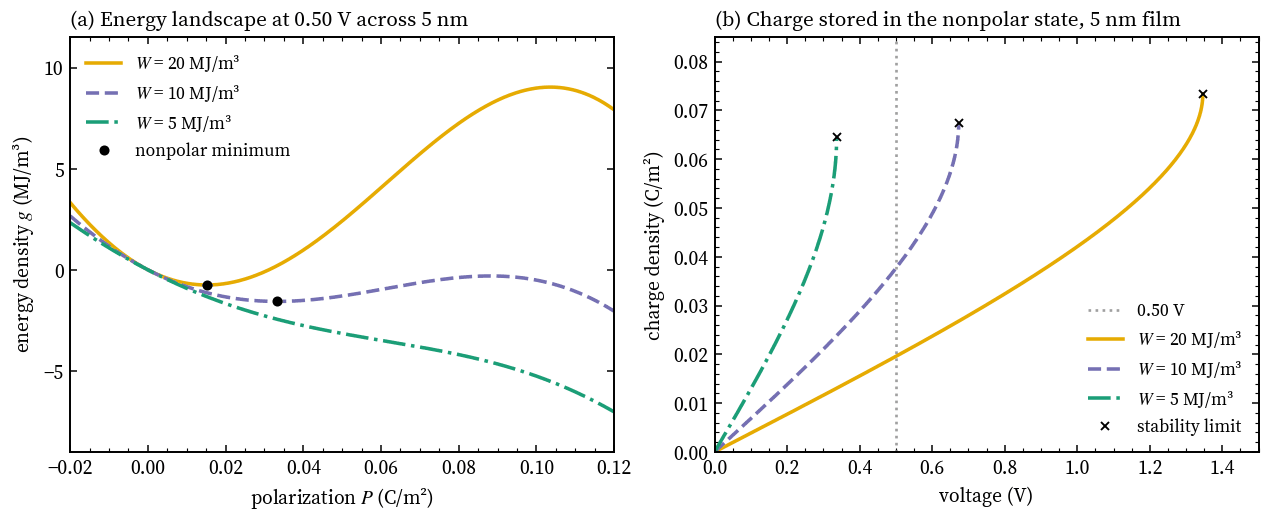

A 5 nm memory capacitor is to run at 0.50 V without leaving its nonpolar state. Heat and defects can trigger switching below the ideal voltage limit, so the design specification sets that limit at 0.60 V or more. Which energy barrier $W$ should the material have?

The curves come from a model in which the nonpolar and polar states have equal energy at zero voltage, separated by $W$. The polar state's polarization is the same for all three materials, so changing $W$ stretches the zero-voltage landscape vertically. Every slope, and with it the voltage $V_{\max}$ at which the nonpolar minimum vanishes, grows in proportion to $W$.

In panel (b), the cross ending the solid curve lies at $V_{\max} = 1.35 \pm 0.01$ V. The dashed curve's cross lets you test the proportionality. For a limit of 0.60 V,

$$W_{\min} = 20\ \text{MJ/m}^3 \times \frac{0.60}{1.35} = 8.9 \pm 0.1\ \text{MJ/m}^3.$$

The error covers reading only.

Of the three materials, two meet the specification. Follow the dotted line up through their curves and compare the charges: the lower barrier stores nearly twice as much. For this specification, choose $W = 10$ MJ/m³. If tests on real films call for a wider margin, replace 0.60 V with the new limit; the higher barrier will cost charge.